# Gradient and scattering forces on a Rayleigh sphere: limits and scaling

A lossless, nonmagnetic sphere of radius $a$, index $n_p$ and density $\rho$ sits in a lossless medium of index $n_m$, in light of vacuum wavelength $\lambda$ and angular frequency $\omega$. Units are SI. The field is $\mathrm{Re}(\mathbf E e^{-i\omega t})$, with fixed linear polarization and amplitude $|E|e^{i\varphi}$, and the intensity is $I=\tfrac12c\varepsilon_0n_m|E|^2$. Define

$$m=\frac{n_p}{n_m},\qquad k=\frac{2\pi n_m}{\lambda},\qquad q=ka,\qquad K=\frac{m^2-1}{m^2+2}.$$

For $q\ll1$ and $mq\ll1$ the time-averaged optical forces are

$$\mathbf F_{\rm grad}=\frac{2\pi n_ma^3}{c}K\,\nabla I,\qquad \mathbf F_{\rm scat}=\frac{n_m\sigma I}{c}\,\frac{\nabla\varphi}{k},\qquad \sigma=\frac{8\pi}{3}k^4a^6K^2 .$$

A plane wave has $|\nabla\varphi|=k$, so $F_{\rm scat}=n_m\sigma I/c$. Gravity and drag are left out.

Numbers refer to a radius of 70 nm in vacuum, a wavelength of 1064 nm, a numerical aperture NA of 0.8 and a power $P$ of 100 mW. The sphere is a model of silica with an assumed index of 1.45 and an assumed density of 2200 kg/m³, and all results are the model's. It has $K$ = 0.269 and $q$ = 0.413.

### At the prefactors: one polarizability gives both forces

A dipole $\mathbf p=\alpha\mathbf E$ with $\alpha=\alpha'+i\alpha''$ feels the mean force

$$\mathbf F=\tfrac12\,\mathrm{Re}\sum_jp_j^*\nabla E_j=\tfrac14\alpha'\nabla|E|^2+\tfrac12\alpha''|E|^2\nabla\varphi .$$

With $\varepsilon=\varepsilon_0n_m^2$, electrostatics gives the real value $\alpha_0=4\pi\varepsilon a^3K$, which yields no second term. Energy conservation supplies that term. The extinction cross section $k\alpha''/\varepsilon$ must equal the scattering cross section $k^4|\alpha|^2/6\pi\varepsilon^2$, so $\mathrm{Im}(1/\alpha)=-k^3/6\pi\varepsilon$. Keeping $\mathrm{Re}(1/\alpha)=1/\alpha_0$ gives

$$\alpha=\frac{\alpha_0}{1-i\beta},\qquad \beta=\tfrac23Kq^3 .$$

Up to a common factor $1/(1+\beta^2)=1+O(q^6)$, the force is the sum of the two stated above:

$$\mathbf F=-\nabla U-2\beta U\nabla\varphi,\qquad U=-\frac{2\pi n_ma^3K}{c}\,I .$$

Where $|\nabla\varphi|=k$, their ratio is $F_{\rm scat}/F_{\rm grad}=2|\beta|kL$ with $L=I/|\nabla I|$. The setting has $\beta$ = 0.0127, so the forces cross over at $L$ = 6.69 µm.

### At $\nabla I$: the groups of a Gaussian focus

Take the paraxial beam of waist $w_0$, with $z_R=kw_0^2/2$, $\zeta=z/z_R$ and distance $r$ from the axis:

$$I=\frac{2P}{\pi w_0^2(1+\zeta^2)}\exp\!\left[-\frac{2r^2}{w_0^2(1+\zeta^2)}\right],\qquad \varphi=kz-\arctan\zeta+\frac{r^2}{w_0^2}\frac{\zeta}{1+\zeta^2}.$$

By convention here, $\mathrm{NA}/n_m$ is the divergence $\theta=w_0/z_R=2/kw_0$.

Maxwell's equations are linear and, at fixed indices, contain no length. The force is therefore $n_mP/c$ times a function of $m$, $q$, $\theta$ and position in units of $1/k$. Energies come in units of $P/\omega$, and squared frequencies in units of $k^5P/\rho\omega$.

Near the focus $U=-U_0(1-2r^2/w_0^2-\zeta^2)$, with

$$U_0=Kq^3\theta^2\,\frac P\omega .$$

For $K>0$ and mass $M=4\pi\rho a^3/3$, the gradient force gives

$$\Omega_r^2=\frac{4U_0}{Mw_0^2}=\frac{3K\theta^4}{4\pi}\frac{k^5P}{\rho\omega},\qquad \Omega_z^2=\frac{2U_0}{Mz_R^2},\qquad \frac{\Omega_r}{\Omega_z}=\frac{\sqrt2\,z_R}{w_0}=\frac{\sqrt2}{\theta}.$$

The radius cancels from both frequencies. At fixed indices and density, $\Omega_r\propto P^{1/2}\theta^2\lambda^{-2}$ and $\Omega_z\propto P^{1/2}\theta^3\lambda^{-2}$.

| Quantity | Paraxial Rayleigh model |
|---|---|
| $w_0$ | 423 nm |
| $z_R$ | 529 nm |
| $\sigma$ | 86.6 nm² |
| $U_0$ | 4.28 eV |
| $\Omega_r/2\pi$ | 350 kHz |
| $\Omega_z/2\pi$ | 198 kHz |
| $\Omega_r/\Omega_z$ | 1.77 |

### At $K$: weak and strong contrast

With $\delta=m-1$, the two limits are

$$K=\tfrac23\delta\left(1-\tfrac16\delta+\dots\right)\quad(|\delta|\ll1),\qquad K=1-\frac3{m^2}+\dots\quad(m\gg1).$$

At weak contrast the gradient force is linear in $\delta$ and the scattering force is quadratic. A sphere with $m<1$ is thus expelled from the focus, while the scattering force keeps its direction. At strong contrast both forces saturate, and $K$ reaches half its limit at $m=2$. From here on $m>1$.

### At $q\ll1$: the first correction involves three multipoles

Take Mie's solution and write each partial-wave coefficient as $-it/(1-it)$, with $t$ real. In terms of the spherical Bessel functions, let $\psi_l(\xi)=\xi j_l(\xi)$ and $\chi_l(\xi)=\xi y_l(\xi)$. Then

$$t=\frac{\nu\,\psi_l(mq)\psi_l'(q)-\psi_l(q)\psi_l'(mq)}{\nu\,\psi_l(mq)\chi_l'(q)-\chi_l(q)\psi_l'(mq)},$$

where $\nu=m$ for electric and $\nu=1/m$ for magnetic multipoles. The power series of these functions give, through order $q^5$,

$$t_{E1}=\beta\left[1+\frac35\,\frac{m^2-2}{m^2+2}\,q^2\right],\qquad t_{M1}=\frac{m^2-1}{45}\,q^5,\qquad t_{E2}=\frac{m^2-1}{15(2m^2+3)}\,q^5 .$$

The magnetic dipole and the electric quadrupole enter at the same order as the correction to the electric dipole.

To first order in $t$, each multipole adds to $U$ an energy proportional to $t$ times the strength of its partial wave. For $\theta\to0$ the light is locally a plane wave, whose strengths go as $2l+1$. In $U\propto\beta$, the factor $\beta$ is then replaced by $t_{E1}+t_{M1}+\tfrac53t_{E2}$.

The plane-wave radiation pressure follows from the momentum removed from the wave minus the forward momentum of the scattered light. Through order $q^8$, Mie's cross section for it is $(6\pi/k^2)\,t_{E1}(t_{E1}-t_{M1}-t_{E2})$.

The two forces are thus multiplied by $1+C_gq^2$ and $1+C_sq^2$, with

$$C_g=K\,\frac{m^4+27m^2+38}{15(2m^2+3)},\qquad C_s=\frac65\,\frac{m^2-2}{m^2+2}-\frac{(m^2+2)(m^2+3)}{15(2m^2+3)} .$$

At the setting's $m$ and $q$, these wide-beam corrections are 4.2 % for the gradient force and −2.8 % for the scattering force. For $m\gg1$ the coefficients approach $\pm m^2/30$, which is the origin of the second condition, $mq\ll1$.

### At $a^3$: a sphere that outgrows the beam

For $\delta\ll1$ and $q\delta\ll1$, take the internal field to be the incident one. Adding the energies of the volume elements gives $U=-(n_m\delta/c)\int I\,dV$, with no need for small $q$. For $\theta\to0$ at fixed $a/w_0$ the beam has constant width across the sphere, and a centred sphere has the depth

$$U_0=\frac{n_mP\delta}{c}\int_{-a}^{a}\left[1-e^{-2(a^2-z^2)/w_0^2}\right]dz .$$

Expanding the exponential for small $a$, and linearizing its exponent about $z=\pm a$ for large $a$, gives

$$U_0\simeq\frac{n_mP\delta}{c}\times\begin{cases}\dfrac{8a^3}{3w_0^2}\left(1-\dfrac{4a^2}{5w_0^2}\right),&a\ll w_0,\\[2ex]2a\left(1-\dfrac{w_0^2}{4a^2}\right),&a\gg w_0 .\end{cases}$$

The cubic law turns into a linear one, and the leading terms cross at $a=\sqrt3\,w_0/2$. The setting has $a/w_0$ = 0.165.

### At $\Omega_r/\Omega_z$: the sphere rests behind the focus

Return to the Rayleigh sphere in the paraxial beam, and define

$$\gamma=\frac1{kz_R}=\frac{\theta^2}{2},\qquad \eta=\frac\beta\gamma=\frac43\,\frac{Kq^3}{\theta^2},$$

with $\gamma<1$. On the axis $\partial_z\varphi=k[1-\gamma/(1+\zeta^2)]$. The Gouy phase thus multiplies the scattering force at the focus by $1-\gamma$ = 0.68, leaving 6.97 × 10⁻¹⁴ N. The total axial force is

$$F_z=\frac{2U_0}{z_R}\,\frac{\eta(1+\zeta^2-\gamma)-\zeta}{(1+\zeta^2)^2}.$$

It vanishes at

$$\zeta_\pm=\frac{1\pm D}{2\eta},\qquad D=\sqrt{1-4\eta^2(1-\gamma)} .$$

Differentiating the force at $\zeta_-$, including the outward push of the curved wavefronts, gives the stiffnesses

$$\kappa_z=\frac{2U_0}{z_R^2}\,\frac{D}{(1+\zeta_-^2)^2},\qquad \kappa_r=\frac{4U_0}{w_0^2}\,\frac{1-\beta\zeta_-}{(1+\zeta_-^2)^2}.$$

Both are positive for $D>0$, because $\beta\zeta_-=\gamma(1-D)/2<1$. For small $\eta$, $\zeta_-\simeq\eta(1-\gamma)$ and

$$\frac{\Omega_r}{\Omega_z}=\frac{\sqrt2}{\theta}\sqrt{\frac{1-\beta\zeta_-}{D}}=\frac{\sqrt2}{\theta}\left[1+\eta^2(1-\gamma)\left(1-\frac\gamma2\right)+O(\eta^4)\right].$$

The setting has $\eta$ = 0.0395. The sphere rests 14.2 nm behind the focus, and the ratio rises by 0.090 %.

The two roots merge at $\eta_c=1/(2\sqrt{1-\gamma})$, and beyond that value the axis has no equilibrium. On approach, $\Omega_z\propto D^{1/2}\propto(\eta_c-\eta)^{1/4}$ while $\Omega_r$ stays finite.

At fixed sphere the threshold is $\gamma_c=2\beta(\sqrt{1+\beta^2}-\beta)$, or $\theta_c\simeq2\sqrt\beta\,(1-\beta/2)$. The model sphere is lost below NA = 0.224. At fixed aperture the threshold is $q_c^3=\tfrac34\gamma/(K\sqrt{1-\gamma})$. The setting gives $q_c$ = 1.03, which lies outside the premise $q\ll1$.

### At $U_0$: the barrier changes at first order

Since $\nabla\times\mathbf F=-2\beta\,\nabla U\times\nabla\varphi$, the total force in the focus has no potential. Along the axis one can still write $F_z=-dV/dz$, with

$$\frac V{U_0}=-\frac1{1+\zeta^2}-\eta(2-\gamma)\arctan\zeta+\frac{\eta\gamma\zeta}{1+\zeta^2}.$$

Define the axial barrier as $W=V(\zeta_+)-V(\zeta_-)$. For small $\eta$, insert $\zeta_-\simeq\eta(1-\gamma)$ and $\zeta_+\simeq1/\eta$. Near threshold, integrate the parabolic numerator of $F_z$ between its roots, with $\zeta^2=1-\gamma$ in the denominator. The results are

$$\frac W{U_0}\simeq\begin{cases}1-\pi\eta\left(1-\dfrac\gamma2\right)+\eta^2\left[1+(1-\gamma)^2\right],&\eta\ll1,\\[2ex]\dfrac{4(1-\gamma)}{3(2-\gamma)^2}\,D^3,&D\ll1 .\end{cases}$$

Scattering therefore lowers the barrier at first order in $\eta$, whereas it shifts the frequency ratio at second order. In the setting the barrier lies 10.2 % below $U_0$.

### At $P$: a crossover needs a second energy

Power multiplies the whole force, so it drops out of $\zeta_\pm$, $\eta_c$ and the frequency ratio. Take $k_BT$ at 300 K as the second energy. The barrier is then 149 $k_BT$, and it falls to $k_BT$ at a power of 0.672 mW. At the original power, $U_0$ falls to $k_BT$ at a radius of 12.7 nm.

For small $\theta$ the bound $q<q_c$ implies $U_0<3\theta^4P/8\omega$. A range of radii with both an equilibrium and $U_0>k_BT$ thus requires $P>8\omega k_BT/3\theta^4$.

For $\eta\to0$ the axial restoring force is proportional to $\zeta-2\zeta^3+\dots$. An oscillation of amplitude $\zeta_A\ll1$ has energy $\mathcal E\simeq U_0\zeta_A^2$, and the fundamental Fourier component of $\zeta^3$ has amplitude $\tfrac34\zeta_A^3$. Hence

$$\Omega\simeq\Omega_z\left(1-\frac{3\mathcal E}{4U_0}\right).$$

For $\mathcal E=k_BT$ the relative drop scales as $1/P$ and is 0.45 % in the setting.

### At $\theta$: beyond the paraxial beam

Let $\beta\to0$, so that $U=-\alpha_0|\mathbf E|^2/4$ for any polarization. As a model focus, superpose plane waves with unit directions $\mathbf s=(s_x,s_y,\mu)$, $\mu>0$, and put $u=1-\mu^2$. Give them the amplitude $e^{-u/\theta^2}$ per $ds_x\,ds_y$ and the transverse unit polarization

$$\mathbf e=\left(1-\frac{s_x^2}{1+\mu},\;-\frac{s_xs_y}{1+\mu},\;-s_x\right).$$

For $\theta\to0$ this is the paraxial beam polarized along $x$.

Let $\langle\cdot\rangle$ be the average over $0<u<1$ with weight $e^{-u/\theta^2}$, and let $G=\langle1+\mu\rangle$. Expanding $e^{ik\mathbf s\cdot\mathbf r}$ to second order and averaging over azimuth gives $|\mathbf E|^2\propto1-k^2(A_xx^2+A_yy^2+A_zz^2)$, where

$$A_x=\frac14\,\frac{\langle u(1+3\mu)\rangle}{G}-\frac{\langle u\rangle^2}{G^2},\qquad A_y=\frac14\,\frac{\langle u(3+\mu)\rangle}{G},\qquad A_z=\frac{\langle\mu^2(1+\mu)\rangle}{G}-\frac{\langle\mu(1+\mu)\rangle^2}{G^2}.$$

The subtracted term in $A_x$ comes from the longitudinal field. The frequencies obey $\Omega_j^2\propto A_j$.

For small $\theta$, use $\mu\simeq1-u/2-u^2/8$ and $\langle u^n\rangle\simeq n!\,\theta^{2n}$. With relative remainders of order $\theta^4$, this gives $A_x=\tfrac12\theta^2(1-\theta^2)$, $A_y=\tfrac12\theta^2$ and $A_z=\tfrac14\theta^4(1+\tfrac32\theta^2)$. The radial frequency splits in two:

$$\frac{\Omega_x}{\Omega_z}\simeq\frac{\sqrt2}{\theta}\left(1-\tfrac54\theta^2\right),\qquad \frac{\Omega_y}{\Omega_z}\simeq\frac{\sqrt2}{\theta}\left(1-\tfrac34\theta^2\right).$$

These corrections have the same order as $\gamma$, so the $\gamma$-dependence found earlier belongs to the paraxial model.

For large $\theta$ the weight becomes flat and $\langle\mu^n\rangle\to2/(n+2)$, so $A_x:A_y:A_z\to21:53:10$. Repeating the averages with the weight $1-u/\theta^2$ adds the leading corrections:

$$\frac{\Omega_x}{\Omega_z}\simeq\sqrt{\frac{21}{10}}\left(1+0.109\,\theta^{-2}\right),\qquad \frac{\Omega_y}{\Omega_z}\simeq\sqrt{\frac{53}{10}}\left(1-0.0264\,\theta^{-2}\right).$$

The paraxial law $\sqrt2/\theta$ meets these plateaus at $\theta$ = 0.976 for $x$ and $\theta$ = 0.614 for $y$. The setting lies between the two crossovers, so its averages are evaluated by quadrature. They give $\Omega_x/\Omega_z$ = 1.71 and $\Omega_y/\Omega_z$ = 2.30, against the paraxial 1.77.

A stop that cuts the same spectrum at $u=\theta^2$, so that NA also marks the edge of the cone, changes the two ratios to 2.93 and 3.43. At this aperture the frequency ratios therefore depend on the shape of the angular spectrum as well as on NA.

How far does the paraxial law hold as the focus tightens? The plot compares $\sqrt2/\theta$ with the two ratios from quadrature, for $\beta\to0$ and the Gaussian spectrum without the stop, in which a large $\theta$ only means a nearly flat weight. Both ratios follow the law at small $\theta$ and then level off at separate plateaus while the law keeps falling; at the setting's $\theta$ = 0.80, $\Omega_y/\Omega_z$ is already close to its plateau, whereas $\Omega_x/\Omega_z$ still lies near the paraxial curve.

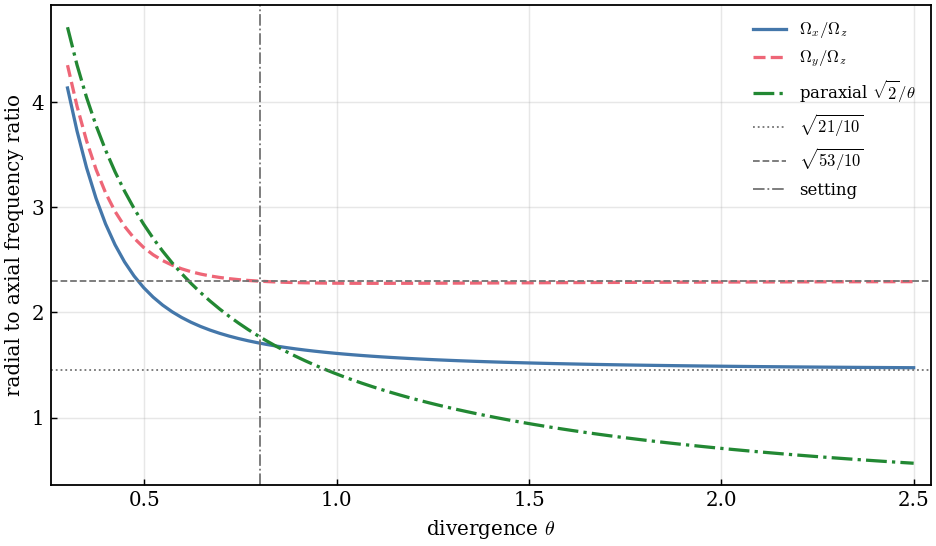

